Capacity of a memory with one-way retention errors: how it responds to change

The question

A model array stores data in PbZr0.4Ti0.6O3 capacitors, one of two polarities per cell. The capacitors are imprinted: their hysteresis loops are shifted along the voltage axis, so that one polarity is favoured. Call the favoured polarity S (stable) and the other V (vulnerable). During one storage interval a cell in V flips to S with probability p = 0.05, and a cell in S stays in S. How does the number of bits that each cell can carry respond when

1. the storage time is doubled,
2. both polarities are stored equally often,
3. the imprint reverses and the encoder is left as it was,
4. the same number of errors is spread over both polarities,
5. each bit is stored in a complementary pair of cells?

Premises: cells flip independently and with the same p, writing and reading add no errors, and the decoder knows p and which polarity is vulnerable. Rates are in bits per cell. By Shannon's coding theorem the capacity C is the supremum of the rates at which the error probability of a decoded block can be made to vanish as the blocks grow longer.

The result to be used

Let q be the share of cells written as V, and let

h(x) = −x log2 x − (1−x) log2(1−x)

be the binary entropy. A cell is read as V with probability y = q(1−p). The information that the reading gives about the written state is the entropy of the reading minus the entropy that remains when the written state is known. The second part arises from the cells written as V, so

I(q) = h(y) − q h(p).

Its first two derivatives are

dI/dq = (1−p) log2[(1−y)/y] − h(p)
d²I/dq² = −(1−p)² / [y(1−y) ln 2].

The second is negative, so a zero of the first marks the maximum. Define

A = 2^(−h(p)/(1−p)) = (1−p) p^(p/(1−p)).

The slope vanishes when y/(1−y) = A, which gives y* = A/(1+A) and

q* = A / [(1−p)(1+A)].

At this point h(y*) = log2(1+A) − y* log2 A, and q* h(p) = −y* log2 A. The terms in log2 A cancel, leaving

C = log2(1+A) = log2[1 + (1−p) p^(p/(1−p))].

The optimum share lies below one half for every p between 0 and 1. To see this, evaluate the slope at q = 1/2:

dI/dq = (1−p) log2(1+p) + p log2 p.

This is a weighted mean of two logarithms. By Jensen's inequality it is less than the logarithm of the weighted mean, log2[(1−p)(1+p) + p²] = log2 1 = 0. The slope at one half is therefore negative. It is positive as q approaches 0, so the maximum lies between 0 and 1/2.

For p = 0.05 the starting point is C = 0.8571 bits per cell, with q* = 0.4715.

Two tools for predicting a response

Sensitivity to p. At the optimum dI/dq = 0, so the shift of q* does not contribute to the first derivative of C. Differentiating I with respect to p at fixed q and then inserting y* gives

dC/dp = q* log2(p) / (1−p),

which is negative. Furthermore, at fixed q the information is a convex function of the flip probabilities. The maximum of convex functions is convex, so C(p) is convex and its curve lies on or above each of its tangents.

Sensitivity to q. Near q* the slope is zero, so to leading order a share that misses the optimum by d costs K d²/2, where

K = (1−p)² / [y*(1−y*) ln 2].

Here K = 5.27 bits per cell. Doubling the miss quadruples this leading cost.

Change 1: the storage time is doubled

Reasoning. Let the second interval act like the first, independently of it and without a rewrite in between. A cell in V survives both with probability (1−p)², so the flip probability becomes p₂ = 1 − (1−p)² = 0.0975. The capacity must fall, because dC/dp is negative. The two tangents bracket the size of the fall. The tangent at the old p is the steeper one and gives an upper limit, (p₂−p)|dC/dp| = 0.1019. The tangent at p₂ gives a lower limit, 0.0808.

Calculation. Inserting p₂ in the capacity formula gives C = 0.7671, a fall of 0.0900 bits per cell, inside the bracket. The optimum share of V moves down to 0.4569: in this case the code should use the vulnerable polarity less often when the data must last longer.

Change 2: both polarities are stored equally often

Reasoning. Suppose that every codeword contains as many V cells as S cells. The highest reliable rate of such codes is I(1/2). It must be below C, since q* is below one half. The miss is d = 1/2 − q* = 0.0285, and the quadratic rule predicts a cost of 0.00213 bits per cell.

Calculation. The formula for I gives I(1/2) = 0.8550, which is 0.00213 below C. The gain from adjusting the share is therefore 1.5 percent of the loss 1 − C which the flips cause at the optimum.

Change 3: the imprint reverses and the encoder is left as it was

Reasoning. If the other polarity becomes vulnerable with the same p, the labels V and S change places and C stays the same. An encoder that was set to the old optimum now writes the newly vulnerable polarity with share 1 − q*. Let the decoder be told of the reversal, so that the wrong share is the sole fault. The miss is now 1 − 2q*, twice that of change 2, and the rate should fall by about four times as much. The quadratic rule gives 0.00854 bits per cell.

Calculation. The highest reliable rate at this share is I(1−q*) = 0.8486, a fall of 0.00849 bits per cell. The ratio to the cost in change 2 is 3.99. Exchanging the two polarities in the encoder restores the full capacity.

Change 4: the same number of errors is spread over both polarities

Reasoning. Let each polarity flip with probability p/2. With equal shares the mean number of flips per cell is p/2, as it was in change 2, but a flip can now go either way. The new channel is the average of two one-way channels, one with V vulnerable and one with S vulnerable. At equal shares both carry I(1/2). Since information is convex in the flip probabilities, their average carries no more than I(1/2), so the capacity falls.

The size follows from the small-x form h(x) ≈ x log2(e/x). To first order in p, the one-way loss at equal shares is

h(p)/2 ≈ (p/2) log2(e/p),

because h((1−p)/2) differs from 1 by a term of order p². The two-way loss is

h(p/2) ≈ (p/2) log2(2e/p).

The difference is p/2 = 0.0250 bits per cell. There are p/2 flips per cell, so each flip costs one further bit: the bit that says in which direction it went.

Calculation. By symmetry, equal shares are optimal for the two-way channel, and its capacity is 1 − h(p/2) = 0.8313. This is 0.0237 below I(1/2), to be compared with the predicted 0.0250. Measured from C, which includes the gain from the optimum share, the fall is 0.0258 bits per cell.

Change 5: each bit is stored in a complementary pair

Reasoning. Let a 0 be written as VS and a 1 as SV. Each pair contains one vulnerable cell. If that cell flips, the pair reads SS, which reveals the error but not the bit. Pairing is one particular way of using two cells, so it cannot carry more than 2C per pair. The rate per cell can therefore not rise.

For the size, note that a bit is erased with probability p whichever value it has. The remaining fraction 1 − p is read correctly, so the capacity is 1 − p per pair, or (1−p)/2 per cell. The fall is

C − (1−p)/2 = 1/2 − [(1−C) − p/2].

It is less than half a bit if the loss 1 − C exceeds p/2, as it does here.

Calculation. The paired array carries 0.4750 bits per cell, a fall of 0.3821. It reaches 55.4 percent of the capacity of the individually used cells.

This percentage depends on p. As p approaches 0, C approaches 1 and the paired rate approaches one half, so the ratio tends to 1/2. As p approaches 1, p^(p/(1−p)) tends to 1/e and C tends to (1−p)/(e ln 2). The ratio then tends to (e ln 2)/2 = 0.942. Pairing gives up half the capacity in the first limit and 5.8 percent of it in the second.

The responses side by side

Each line gives the rate after the change and its fall from C = 0.8571, both in bits per cell.

1. Storage time doubled: 0.7671; fall 0.0900
2. Equal shares: 0.8550; fall 0.0021
3. Imprint reversed, old encoder: 0.8486; fall 0.0085
4. Errors spread over both polarities: 0.8313; fall 0.0258
5. Complementary pairs: 0.4750; fall 0.3821

For this model the order of the falls, from smallest to largest, is 2, 3, 4, 1, 5. A wrong share of the vulnerable polarity enters quadratically and costs least. Losing the known direction of the flips costs more, doubling the storage time more still, and pairing the cells costs most.

Pairing stays the costliest change only while p is small: its straight line crosses first the curve for the doubled storage time and then the one for errors spread over both polarities, and beyond each crossing the paired cells carry more. The curves give the rates after these three changes, together with the original capacity C, against the flip probability p of one original storage interval; the vertical line marks p = 0.05.

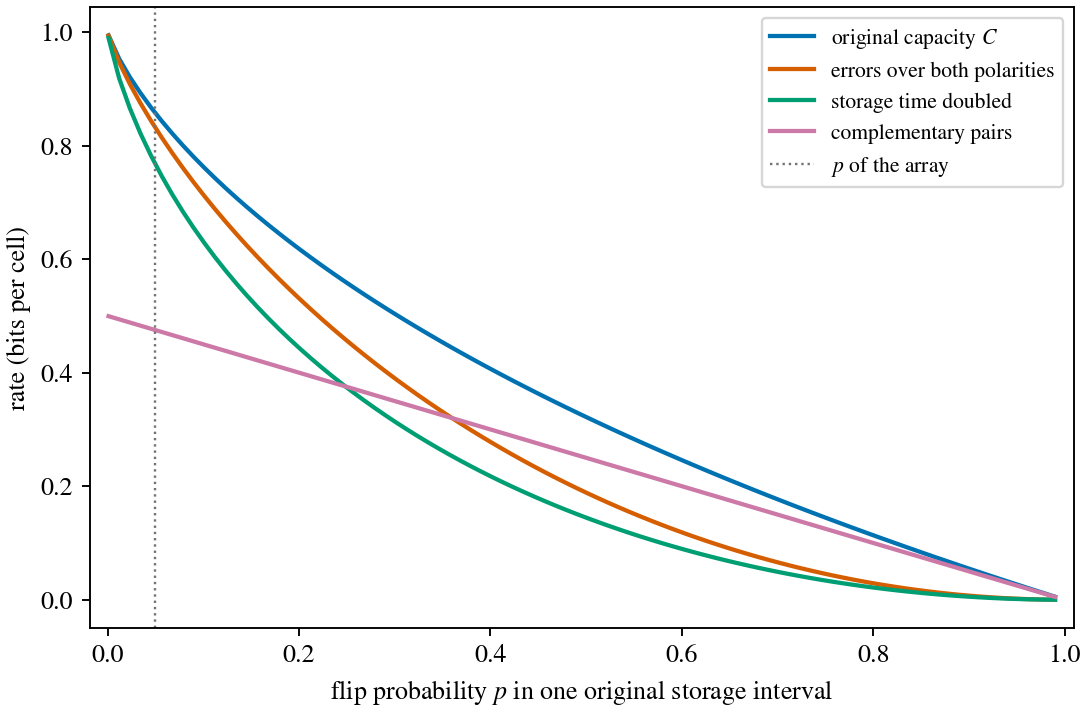

